\section*{Question}

I want the band-to-band tunnelling current of an In$_{0.53}$Ga$_{0.47}$As p$^+$n$^+$ diode in reverse bias. My starting point is Kane's direct generation rate
\begin{equation}
G=\frac{e^2F^2m_r^{1/2}}{18\pi\hbar^2E_g^{1/2}}
\exp\!\left(-\frac{\pi m_r^{1/2}E_g^{3/2}}{2\hbar eF}\right).
\label{kane}
\end{equation}
Where does the $18\pi$ come from? Why is the prefactor quadratic in the field, and does that power survive in a two-dimensional channel or in gapless graphene? And how do I get from $G$ to a current density when the field in the junction is not uniform?

\section*{Answer}

The five problems below build the rate, and the last one applies it to the diode.

\textbf{Conventions.} $e>0$ is the elementary charge, $F>0$ the magnitude of the field, and $\mathbf k$ a wave vector. The $x$ axis points along the force on an electron. $G$ is the mean number of electron--hole pairs generated per unit time and per unit volume (per unit area in two dimensions). Electrons do not interact, the valence band is full and the conduction band is empty.

\textbf{Model.} The bands are those of the isotropic two-band Hamiltonian
\begin{equation}
H=\hbar v\,\boldsymbol\alpha\cdot\mathbf k+\tfrac12E_g\,\beta ,\qquad
E_\pm=\pm\sqrt{\tfrac14E_g^2+\hbar^2v^2k^2},
\label{model}
\end{equation}
where the Hermitian matrices $\alpha_x,\alpha_y,\alpha_z,\beta$ anticommute with each other and square to one.

\subsection*{Problem 1: the velocity in terms of the reduced mass}

The reduced mass is defined by $E_+-E_-=E_g+\hbar^2k^2/(2m_r)$ to second order in $k$. Find $v$.

\paragraph{Solution.} Expanding the square root in \eqref{model} gives $E_+-E_-=E_g+2\hbar^2v^2k^2/E_g$ to this order. Comparing coefficients,
\begin{equation}
m_r=\frac{E_g}{4v^2},\qquad v=\frac{E_g^{1/2}}{2m_r^{1/2}} .
\label{v}
\end{equation}

\subsection*{Problem 2: the tunnelling probability at fixed transverse momentum}

A uniform field acts on a valence electron with transverse wave vector $\mathbf k_\perp$. Find the probability $T$ that it ends in the conduction band.

\paragraph{Solution.} The field conserves $\mathbf k_\perp$ and drives $\hbar k_x=eFt$. Split the Hamiltonian as
\begin{equation}
H=veFt\,\alpha_x+M,\qquad
M=\hbar v(\alpha_yk_y+\alpha_zk_z)+\tfrac12E_g\beta .
\end{equation}
$M$ anticommutes with $\alpha_x$, and
\begin{equation}
M^2=\Delta^2=\tfrac14E_g^2+\hbar^2v^2k_\perp^2 .
\end{equation}
In a basis that diagonalises $\alpha_x$, the four-component problem therefore falls into two identical blocks, one per spin state:
\begin{equation}
H_2=\begin{pmatrix}veFt&\Delta\\ \Delta&-veFt\end{pmatrix}.
\label{lz}
\end{equation}
This is the Landau--Zener problem: a linear sweep from $t=-\infty$ to $t=\infty$ at constant coupling. Its theorem gives the probability of passing from the lower to the upper instantaneous level,
\begin{equation}
T=e^{-\pi\lambda},\qquad \lambda=\frac{\Delta^2}{\hbar veF}.
\label{T}
\end{equation}
The decay integral gives the same exponent. In the gap $\hbar v\kappa=\sqrt{\Delta^2-(eFx)^2}$, and $2\int\kappa\,dx$ between the turning points $x=\pm\Delta/(eF)$ equals $\pi\lambda$.

Inserting $\Delta^2$ and \eqref{v},
\begin{equation}
T=e^{-F_0/F}\exp\!\left(-\frac{\pi\hbar vk_\perp^2}{eF}\right),\qquad
F_0=\frac{\pi m_r^{1/2}E_g^{3/2}}{2\hbar e}.
\label{Tk}
\end{equation}
The first factor is Kane's exponential. The second suppresses transverse motion.

\subsection*{Problem 3: where the factor $\pi^2/9$ comes from}

Treat the coupling between the instantaneous levels of \eqref{lz} to first order. Show that the transition probability tends to $(\pi^2/9)e^{-\pi\lambda}$ for $\lambda\to\infty$.

\paragraph{Solution.} Set $veFt=\Delta\sinh y$. The instantaneous eigenvectors are real and turn by half the angle $\theta$ with $\cot\theta=\sinh y$, so their coupling per unit $y$ has magnitude $\tfrac12|d\theta/dy|=\tfrac12\,\mathrm{sech}\,y$. The level splitting $2\Delta\cosh y$ accumulates the phase $\lambda(y+\tfrac12\sinh2y)$. Up to a constant phase, the first-order amplitude is
\begin{equation}
a=\frac12\int_{-\infty}^{\infty}\frac{dy}{\cosh y}\,
e^{i\lambda(y+\frac12\sinh2y)} .
\label{a}
\end{equation}
For $0<\mathrm{Im}\,y<\pi/2$ the integrand decays at both ends and has no pole. The path can thus be moved up to $y=\eta+i\pi/2$, passing below the pole at $\eta=0$. There $\cosh y=i\sinh\eta$, and with $\varphi(\eta)=\tfrac12\sinh2\eta-\eta$ the exponent becomes $-\pi\lambda/2-i\lambda\varphi$. The half circle below the pole contributes $i\pi$, the cosine part is odd and cancels, and the sine part remains:
\begin{equation}
a=\frac{e^{-\pi\lambda/2}}2\left[\pi-\int_{-\infty}^{\infty}
\frac{\sin(\lambda\varphi)}{\sinh\eta}\,d\eta\right].
\end{equation}
Now substitute $s=\lambda\varphi$. This gives
\begin{equation}
\frac{d\eta}{\sinh\eta}=h\,\frac{ds}{s},\qquad
h=\frac{\varphi}{\sinh\eta\,(\cosh2\eta-1)} .
\end{equation}
The function $h$ is smooth, equals $1/3$ at $\eta=0$, and falls off exponentially at large $|\eta|$. At fixed $s$ the limit $\lambda\to\infty$ sends $\eta$ to zero, so the integral tends to $\frac13\int_{-\infty}^{\infty}(\sin s/s)\,ds=\pi/3$. Hence
\begin{equation}
a\to\frac{\pi}{3}\,e^{-\pi\lambda/2},\qquad
|a|^2\to\frac{\pi^2}{9}\,e^{-\pi\lambda}.
\label{nine}
\end{equation}
First-order theory gets the exponent right. It puts $\pi^2/9=$ 1.10 where the full solution \eqref{T} of the same Hamiltonian has 1.

\subsection*{Problem 4: the generation rate in $D$ dimensions}

Sum $T$ over all electrons. Recover \eqref{kane}, and find the rate in gapless graphene.

\paragraph{Solution.} Let $g$ be the number of identical blocks \eqref{lz} per $\mathbf k$. A full valence band holds $g/(2\pi)^D$ electrons per unit volume and unit volume of $\mathbf k$ space. The field carries them through the plane $k_x=0$ at the speed $eF/\hbar$, and each passage creates a pair with probability $T$:
\begin{equation}
G_D=\frac{g}{(2\pi)^D}\,\frac{eF}{\hbar}\int d^{D-1}k_\perp\,T .
\end{equation}
By \eqref{Tk}, each of the $D-1$ transverse directions supplies a Gaussian integral equal to $(eF/\hbar v)^{1/2}$. Therefore
\begin{equation}
G_D=\frac{g}{(2\pi)^D}\,\frac{eF}{\hbar}
\left(\frac{eF}{\hbar v}\right)^{(D-1)/2}e^{-F_0/F}.
\label{GD}
\end{equation}
The prefactor scales as $F^{(D+1)/2}$. One power of $F$ comes from the rate of passages, and half a power comes from each transverse direction, because a stronger field admits a wider range of $k_\perp$.

\emph{Bulk crystal.} With $D=3$, $g=2$ and \eqref{v},
\begin{equation}
G_3=\frac{e^2F^2m_r^{1/2}}{2\pi^3\hbar^2E_g^{1/2}}\,e^{-F_0/F}.
\label{G3}
\end{equation}
Multiplying by the first-order factor $\pi^2/9$ turns $1/(2\pi^3)$ into $1/(18\pi)$, which is Kane's rate \eqref{kane}. The factor may be taken out of the $k_\perp$ integral in the limit $F_0/F\to\infty$, since $\lambda\ge F_0/(\pi F)$ for every $\mathbf k_\perp$.

\emph{Two-dimensional channel.} With $D=2$ the prefactor scales as $F^{3/2}$.

\emph{Gapless graphene.} Each spin and valley has one block with $\Delta=\hbar v|k_\perp|$, so $g=4$. At fixed $v$ the exponent $F_0/F=\pi E_g^2/(4\hbar veF)$ vanishes with the gap, and \eqref{GD} becomes
\begin{equation}
G=\frac{(eF)^{3/2}}{\pi^2\hbar^{3/2}v^{1/2}} .
\end{equation}
The factor $\pi^2/9$ does not belong here: $\lambda$ goes to zero at $k_\perp=0$, outside the limit in which \eqref{nine} was derived.

\subsection*{Problem 5: the reverse-biased p$^+$n$^+$ diode}

Model the diode as an abrupt junction at $x=0$ with equal doping $N$ on both sides, at zero temperature. Its parameters are all assumed: gap $E_g=$ 0.75 eV, reduced mass $m_r=$ 0.02 $m_e$, relative permittivity 14, and $N=$ 2 × 10¹⁸ cm$^{-3}$. The dopants are ionised, the depletion layer holds no carriers, and the Fermi level of each neutral side is assumed to lie at its band edge. Find the tunnelling current density at reverse biases $V_R$ of 0.5 V and 1 V.

\paragraph{Solution.} \emph{Field.} With the Fermi levels at the band edges the built-in voltage is $E_g/e$, so the junction carries $V=E_g/e+V_R$. Let $\varepsilon$ be the permittivity and $w$ the depletion width on each side. Poisson's equation gives a triangular field,
\begin{equation}
F(x)=F_m\left(1-\frac{|x|}{w}\right),\qquad
F_m=\sqrt{\frac{eNV}{\varepsilon}},\qquad
w=\sqrt{\frac{\varepsilon V}{eN}} .
\end{equation}

\emph{Which slices generate pairs.} Take as a premise that a slice at $x$ generates pairs at the uniform-field rate $G_3(F(x))$, at the midgap energy of that slice. This energy must lie in the valence band of the neutral p side and in the conduction band of the neutral n side. The potential drop from $x$ to either edge of the depletion layer must then be at least $E_g/(2e)$. With $s=F(x)/F_m$ the drop to the nearer edge is $\frac12Vs^2$, so
\begin{equation}
s\ge s_c=\sqrt{\frac{E_g}{eV}} .
\end{equation}
The bound is applied for all $k_\perp$ alike.

\emph{Current.} Each pair passes one charge $e$ through the diode. Integrating over both halves of the junction,
\begin{equation}
J=2ew\,G_3(F_m)\int_{s_c}^{1}s^2
\exp\!\left[-\frac{F_0}{F_m}\left(\frac1s-1\right)\right]ds .
\label{J}
\end{equation}
At $V_R=0$ the lower limit is 1, and the current vanishes.

\emph{Numbers.} The assumed gap and mass give $F_0=$ 5.23 × 10⁶ V/cm. Equations \eqref{G3} and \eqref{J} then yield

\begin{center}
\begin{tabular}{lll}
\hline
$V_R$ (V) & 0.5 & 1 \\
$F_m$ (V/cm) & 5.68 × 10⁵ & 6.73 × 10⁵ \\
$w$ (nm) & 22.0 & 26.0 \\
$G_3(F_m)$ (cm$^{-3}$\,s$^{-1}$) & 4.75 × 10²⁷ & 2.76 × 10²⁸ \\
$J$ (A/cm$^2$) & 252 & 2000 \\
\hline
\end{tabular}
\end{center}

\emph{Sensitivity to the field.} From \eqref{GD},
\begin{equation}
\frac{d\ln G_D}{d\ln F}=\frac{D+1}{2}+\frac{F_0}{F}.
\end{equation}
At the peak field for $V_R=$ 1 V the slope is 9.77 for $D=3$, of which the prefactor supplies 2. The exponential supplies the larger part.

The plot below shows the current density \eqref{J} against reverse bias for $N=$ 2 × 10¹⁸ cm$^{-3}$ and for half and twice that doping, with the gap, reduced mass and permittivity held fixed. The current rises with bias on every curve, and at a given bias heavier doping raises it strongly, because the peak field grows as $\sqrt N$.

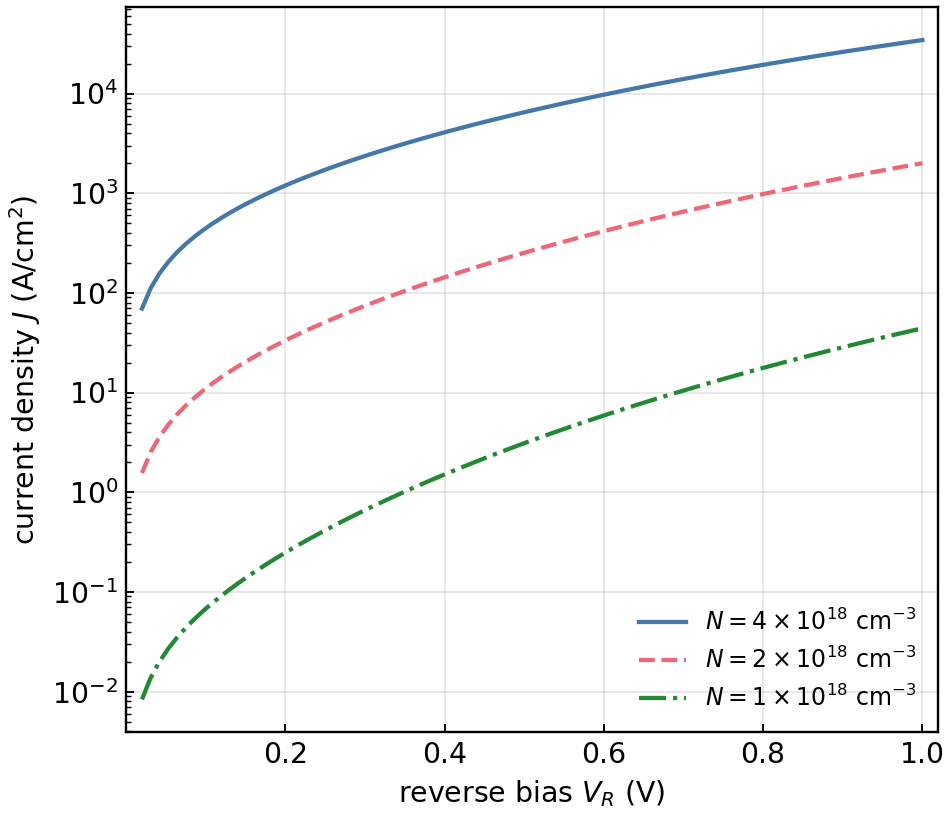

\emph{Kane's prefactor.} Using \eqref{kane} in place of \eqref{G3} multiplies every current by $\pi^2/9$, which gives 2200 A/cm$^2$ at $V_R=$ 1 V. At the peak field and $k_\perp=0$, however, $\lambda$ is 2.47. Evaluating \eqref{a} there gives a first-order probability of 1.25 times $e^{-\pi\lambda}$, above the limiting factor $\pi^2/9$. For this model diode the rate to use is \eqref{G3}, whose prefactor holds at any $\lambda$, and its current density at $V_R=$ 1 V is 2000 A/cm$^2$.